\section{The parallel-transport gauge}

\subsection{Premises and conventions}

The orbitals are expanded in a finite orthonormal basis of dimension $n$ that does not depend on time. The $N$ occupied orbitals, each with occupation one, are the columns of an $n\times N$ matrix $\Psi(t)$. They obey
\begin{equation}
i\hbar\,\dot\Psi = H\Psi,\qquad \Psi^\dagger\Psi = I_N ,
\label{eq:td}
\end{equation}
where a dot denotes a time derivative. The Hamiltonian is Hermitian. In adiabatic time-dependent density-functional theory it has the form $H=H[t,P(t)]$, with the density matrix
\begin{equation}
P=\Psi\Psi^\dagger ,\qquad P^2=P=P^\dagger ,\qquad P\Psi=\Psi .
\end{equation}
We assume that $H$ is smooth in $t$ and in $P$, and that the solution exists on the time interval considered. Matrix norms are Frobenius norms, $\|X\|^2=\operatorname{tr}(X^\dagger X)$. For a single column this is the usual vector norm.

A gauge is a smooth unitary $N\times N$ matrix $U(t)$ that mixes the occupied orbitals:
\begin{equation}
\Phi(t)=\Psi(t)U(t).
\label{eq:gauge}
\end{equation}
Since $\Phi\Phi^\dagger=\Psi UU^\dagger\Psi^\dagger=P$, every gauge has the same density matrix and hence the same $H$. The choice $U=I_N$ is called the Schr\"odinger gauge. The task is to find the $U(t)$ for which the orbitals move most slowly.

\subsection{The gauge of least speed}

Let $Q=I_n-P$. The matrices $P\dot\Phi$ and $Q\dot\Phi$ are orthogonal, because $\operatorname{tr}(\dot\Phi^\dagger PQ\dot\Phi)=0$. Therefore
\begin{equation}
\|\dot\Phi\|^2=\|P\dot\Phi\|^2+\|Q\dot\Phi\|^2 .
\label{eq:split}
\end{equation}
The first term follows from $P=\Phi\Phi^\dagger$:
\begin{equation}
\|P\dot\Phi\|^2=\operatorname{tr}(\dot\Phi^\dagger\Phi\Phi^\dagger\dot\Phi)=\|\Phi^\dagger\dot\Phi\|^2 .
\end{equation}
For the second term, differentiate Eq.~(\ref{eq:gauge}) and use $Q\Psi=0$:
\begin{equation}
Q\dot\Phi=Q\dot\Psi U+Q\Psi\dot U=Q\dot\Psi U,
\qquad \|Q\dot\Phi\|=\|Q\dot\Psi\| .
\end{equation}
The last equality holds because a unitary factor leaves the norm unchanged. The second term of Eq.~(\ref{eq:split}) is thus the same in every gauge, while the first is non-negative. The speed has its least value if and only if
\begin{equation}
\Phi^\dagger\dot\Phi=0 ,
\label{eq:pt}
\end{equation}
provided that a gauge with this property exists. Equation~(\ref{eq:pt}) is the parallel-transport condition: no orbital moves within the occupied space.

To show existence, define the Hermitian matrix $h=\Psi^\dagger H\Psi$. Equation~(\ref{eq:td}) gives $\Psi^\dagger\dot\Psi=-ih/\hbar$, so that
\begin{equation}
\Phi^\dagger\dot\Phi
=U^\dagger(\Psi^\dagger\dot\Psi)U+U^\dagger\dot U
=U^\dagger\left(-\frac{i}{\hbar}hU+\dot U\right).
\end{equation}
This vanishes exactly when
\begin{equation}
\dot U=\frac{i}{\hbar}\,h\,U .
\label{eq:u}
\end{equation}
This linear equation has one solution for each initial $U(0)$. It stays unitary, since
\begin{equation}
\frac{d}{dt}(U^\dagger U)=U^\dagger\left(-\frac{i}{\hbar}h+\frac{i}{\hbar}h\right)U=0 .
\end{equation}
Replacing $U(0)$ by $U(0)V$, with a constant unitary $V$, replaces $\Phi(t)$ by $\Phi(t)V$ at all times. The gauge is therefore fixed up to a constant rotation of the initial orbitals.

\subsection{Equation of motion}

Insert Eqs.~(\ref{eq:td}) and (\ref{eq:u}) into the derivative of $\Phi$:
\begin{equation}
i\hbar\dot\Phi=i\hbar\dot\Psi U+i\hbar\Psi\dot U=H\Psi U-\Psi hU .
\end{equation}
Because $UU^\dagger=I_N$, the last term is $\Psi U(U^\dagger hU)=\Phi(\Phi^\dagger H\Phi)$. Hence
\begin{equation}
\boxed{\;i\hbar\dot\Phi=H\Phi-\Phi(\Phi^\dagger H\Phi)=QH\Phi\;}
\label{eq:main}
\end{equation}
The equation contains neither $\Psi$ nor $U$, so $\Phi$ can be propagated directly.

It also preserves orthonormality when started from orthonormal columns. Put $S=\Phi^\dagger\Phi$ and $G=\Phi^\dagger H\Phi$. From the first form of Eq.~(\ref{eq:main}) and its adjoint,
\begin{equation}
i\hbar\dot S=(G-SG)-(G-GS)=GS-SG .
\end{equation}
For given $G(t)$ this is a linear equation for $S$, and $S=I_N$ solves it with the required initial value.

The density matrix follows in the same way. Since $-i\hbar\dot\Phi^\dagger=\Phi^\dagger H-G\Phi^\dagger$,
\begin{equation}
i\hbar\dot P=(H\Phi-\Phi G)\Phi^\dagger-\Phi(\Phi^\dagger H-G\Phi^\dagger)
=HP-PH=[H,P].
\label{eq:vn}
\end{equation}
The two terms in $G$ cancel. Equation~(\ref{eq:td}) gives the same commutator, so both gauges describe one and the same evolution of $P$.

\subsection{Orbital speed and density-matrix speed}

With $\dot P=\dot\Phi\Phi^\dagger+\Phi\dot\Phi^\dagger$, the squared norm has four terms:
\begin{equation}
\begin{aligned}
\|\dot P\|^2=\operatorname{tr}(\dot P^2)
={}&\operatorname{tr}(\dot\Phi\Phi^\dagger\dot\Phi\Phi^\dagger)
+\operatorname{tr}(\dot\Phi\Phi^\dagger\Phi\dot\Phi^\dagger)\\
&+\operatorname{tr}(\Phi\dot\Phi^\dagger\dot\Phi\Phi^\dagger)
+\operatorname{tr}(\Phi\dot\Phi^\dagger\Phi\dot\Phi^\dagger).
\end{aligned}
\end{equation}
The first and last terms vanish by Eq.~(\ref{eq:pt}) and its adjoint. Each middle term equals $\|\dot\Phi\|^2$, because $\Phi^\dagger\Phi=I_N$ and the trace is cyclic. Thus
\begin{equation}
\|\dot\Phi\|^2=\tfrac12\|\dot P\|^2=\frac{1}{2\hbar^2}\|[H,P]\|^2 .
\label{eq:half}
\end{equation}
In the Schr\"odinger gauge, Eq.~(\ref{eq:split}) retains its first term, with $\Psi^\dagger\dot\Psi=-ih/\hbar$:
\begin{equation}
\|\dot\Psi\|^2=\tfrac12\|\dot P\|^2+\frac{1}{\hbar^2}\|h\|^2 .
\end{equation}
The additional term $\|h\|^2/\hbar^2=\|P\dot\Psi\|^2$ is due to motion within the occupied space, which the parallel-transport gauge removes without changing $P$. This term depends on the zero of energy: replacing $H$ by $H+cI_n$ changes $h$ into $h+cI_N$, but leaves $QH\Phi$ unchanged.

Suppose now that $H$ has no explicit time dependence and that the initial $P_0$ commutes with $H[P_0]$. The constant $P(t)=P_0$ then solves Eq.~(\ref{eq:vn}), and Eq.~(\ref{eq:half}) gives $\dot\Phi=0$. Occupied eigenstates stand still in the parallel-transport gauge, whereas in the Schr\"odinger gauge an eigenstate of energy $\varepsilon_j$ acquires the factor $e^{-i\varepsilon_jt/\hbar}$.

\subsection{A slowly swept avoided crossing}

Take as a model one electron on two localised defect levels in a gate oxide. Its spin is fixed, and $H$ is prescribed, without dependence on $P$. In the orthonormal basis of the two levels let
\begin{equation}
H(t)=-\frac{\Delta}{2}
\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix},
\qquad \theta=\Omega t,\quad 0\le\theta\le\pi ,
\end{equation}
with constant $\Delta,\Omega>0$. The diagonal elements cross at $\theta=\pi/2$. Since $H^2=(\Delta^2/4)I_2$ and $\operatorname{tr}H=0$, the eigenvalues are $\mp\Delta/2$ throughout, and the crossing is avoided with gap $\Delta$. Real eigenvectors are
\begin{equation}
\chi_-=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
\chi_+=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix},
\end{equation}
with $\dot\chi_-=(\Omega/2)\chi_+$ and $\dot\chi_+=-(\Omega/2)\chi_-$.

Write $\psi=a\chi_-+b\chi_+$ with $a(0)=1$ and $b(0)=0$. Projecting the Schr\"odinger equation on $\chi_\mp$ gives
\begin{equation}
i\hbar\frac{d}{dt}\begin{pmatrix}a\\b\end{pmatrix}
=K\begin{pmatrix}a\\b\end{pmatrix},\qquad
K=\frac12\begin{pmatrix}-\Delta&i\hbar\Omega\\-i\hbar\Omega&\Delta\end{pmatrix}.
\end{equation}
The matrix $K$ is constant and $K^2=(\hbar W/2)^2I_2$, where $W=\sqrt{(\Delta/\hbar)^2+\Omega^2}$. Its exponential series therefore sums to
\begin{equation}
e^{-iKt/\hbar}=\cos\frac{Wt}{2}\,I_2-\frac{2i}{\hbar W}\sin\frac{Wt}{2}\,K ,
\end{equation}
and the first column of this matrix gives
\begin{equation}
a=\cos\frac{Wt}{2}+\frac{i\Delta}{\hbar W}\sin\frac{Wt}{2},\qquad
b=-\frac{\Omega}{W}\sin\frac{Wt}{2}.
\label{eq:ab}
\end{equation}

For $N=1$ the parallel-transport orbital $\varphi$ is $\psi$ times a phase factor. With $\varepsilon=\varphi^\dagger H\varphi=(\Delta/2)(|b|^2-|a|^2)$, Eq.~(\ref{eq:main}) reads $i\hbar\dot\varphi=(H-\varepsilon)\varphi$. Its squared norm is the energy variance:
\begin{equation}
\hbar^2\|\dot\varphi\|^2=\frac{\Delta^2}{4}-\varepsilon^2
=\frac{\Delta^2}{4}\left[1-(|a|^2-|b|^2)^2\right]=\Delta^2|a|^2|b|^2 .
\end{equation}
The last step uses $|a|^2+|b|^2=1$. Equation~(\ref{eq:ab}) and $|a|\le1$ then give
\begin{equation}
\|\dot\varphi\|=\frac{\Delta}{\hbar}|a||b|
\le\frac{\Delta}{\hbar}\frac{\Omega}{W}<\Omega,
\qquad
\|\dot\psi\|=\frac{\|H\psi\|}{\hbar}=\frac{\Delta}{2\hbar}.
\label{eq:speeds}
\end{equation}
The speed of $\varphi$ is bounded by the drive rate $\Omega$, whatever the gap. The speed of $\psi$, with the energy zero fixed by $\operatorname{tr}H=0$, is set by the gap. Over a step $\tau$ the orbital $\varphi$ is displaced by less than $\Omega\tau$.

The greatest speed of $\varphi$ during the sweep levels off at the drive rate $\Omega$ as the gap grows, while the speed of $\psi$ keeps rising in proportion to $\Delta$. Both are plotted against the gap for a sweep from $\theta=0$ to $\theta=\pi$ of fixed duration 200 fs. At the smallest gaps the two curves coincide, so the parallel-transport gauge lowers the greatest speed only when the gap is large enough compared with $\hbar\Omega$.

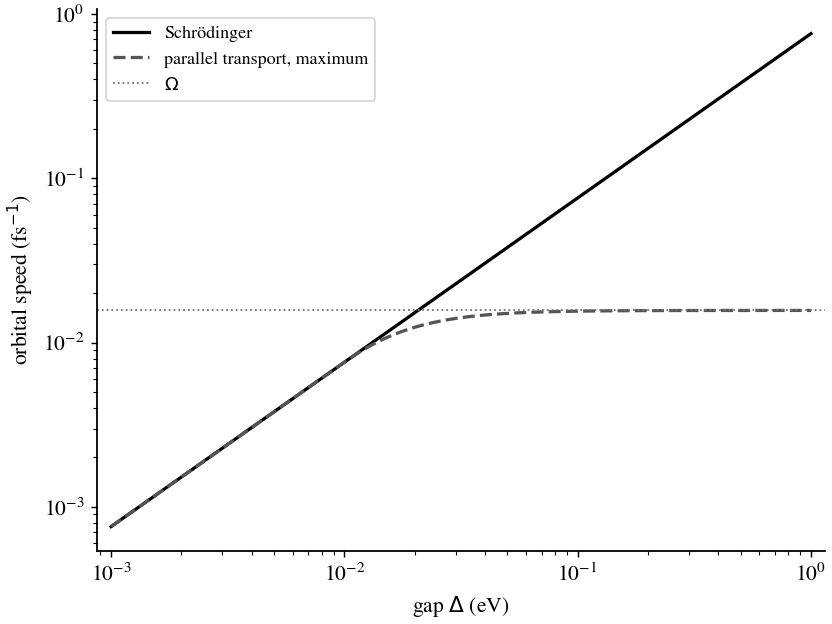

\subsection{Consequence for the time step}

The error of a first-order step is governed by the second derivative. Differentiating $i\hbar\dot\varphi=(H-\varepsilon)\varphi$ yields
\begin{equation}
i\hbar\ddot\varphi=(\dot H-\dot\varepsilon)\varphi+(H-\varepsilon)\dot\varphi .
\label{eq:acc}
\end{equation}
Here $\dot\varepsilon=\varphi^\dagger\dot H\varphi$, because $\varphi^\dagger H\dot\varphi=-(i/\hbar)\varphi^\dagger H(H-\varepsilon)\varphi$ is imaginary and cancels against its complex conjugate. The first term of Eq.~(\ref{eq:acc}) is thus the part of $\dot H\varphi$ orthogonal to $\varphi$. Its norm is at most $\|\dot H\varphi\|=\Delta\Omega/2$, since $\dot H^2=(\Delta\Omega/2)^2I_2$. In the second term the eigenvalues of $H-\varepsilon$ have magnitude at most $\Delta$, and $\|\dot\varphi\|<\Omega$. Together,
\begin{equation}
\|\ddot\varphi\|\le\frac{3\Delta\Omega}{2\hbar}.
\label{eq:accbound}
\end{equation}
At $t=0$ one has $\dot\varphi=0$, and $\dot H\varphi$ is orthogonal to $\varphi$, so $\|\ddot\varphi(0)\|=\Delta\Omega/(2\hbar)$. The gap therefore remains in the second derivative, multiplied by the drive rate.

Taylor's theorem with integral remainder turns Eq.~(\ref{eq:accbound}) into an error bound for one explicit Euler step:
\begin{equation}
\|\varphi(t+\tau)-\varphi(t)-\tau\dot\varphi(t)\|
\le\int_0^\tau(\tau-s)\frac{3\Delta\Omega}{2\hbar}\,ds
=\frac{3\Delta\Omega\tau^2}{4\hbar}.
\label{eq:euler}
\end{equation}
An error of at most $\eta$ is guaranteed by $\tau=\sqrt{4\hbar\eta/(3\Delta\Omega)}$. This step grows as $\Omega^{-1/2}$ when the sweep is slowed.

In the Schr\"odinger gauge, $\ddot\psi=-(i/\hbar)\dot H\psi-\Delta^2\psi/(4\hbar^2)$. The real part of $\psi^\dagger\ddot\psi$ is $-\Delta^2/(4\hbar^2)$, hence $\|\ddot\psi\|\ge\Delta^2/(4\hbar^2)$. The leading Euler errors are $\tau^2\|\ddot\varphi\|/2$ and $\tau^2\|\ddot\psi\|/2$. Where $\ddot\varphi\ne0$, equal leading errors correspond to steps in the ratio
\begin{equation}
\frac{\tau_\varphi}{\tau_\psi}
=\sqrt{\frac{\|\ddot\psi\|}{\|\ddot\varphi\|}}
\ge\sqrt{\frac{\Delta}{6\hbar\Omega}} .
\label{eq:ratio}
\end{equation}

\subsection{Numerical illustration}

Let the model have an assumed gap of 0.5 eV, and let the sweep from $\theta=0$ to $\theta=\pi$ last 200 fs. The drive rate is $\Omega=\pi/T$, with $T$ the duration, which gives 0.0157 fs$^{-1}$. The adiabaticity ratio $\hbar\Omega/\Delta$ is 0.0207, so the sweep is slow on the scale of the gap. By Eq.~(\ref{eq:ab}) the population of the upper state never exceeds $(\Omega/W)^2$, here 4.27 × 10⁻⁴.

At the crossing, $t=T/2$, Eq.~(\ref{eq:speeds}) gives these speeds:
\begin{center}
\begin{tabular}{ll}
Gauge & Orbital speed (fs$^{-1}$)\\
\hline
Parallel transport & 0.00450\\
Schr\"odinger & 0.380
\end{tabular}
\end{center}
Over the whole sweep the path length of $\varphi$ is less than $\Omega T=\pi$, while that of $\psi$ is $\Delta T/(2\hbar)$, or 76.0.

For an Euler error of at most 0.001 per step, Eq.~(\ref{eq:euler}) guarantees a parallel-transport step of 0.334 fs. By Eq.~(\ref{eq:ratio}), at equal leading error this gauge allows a step at least 2.84 times that of the Schr\"odinger gauge. Both orbitals give the same density matrix at every time.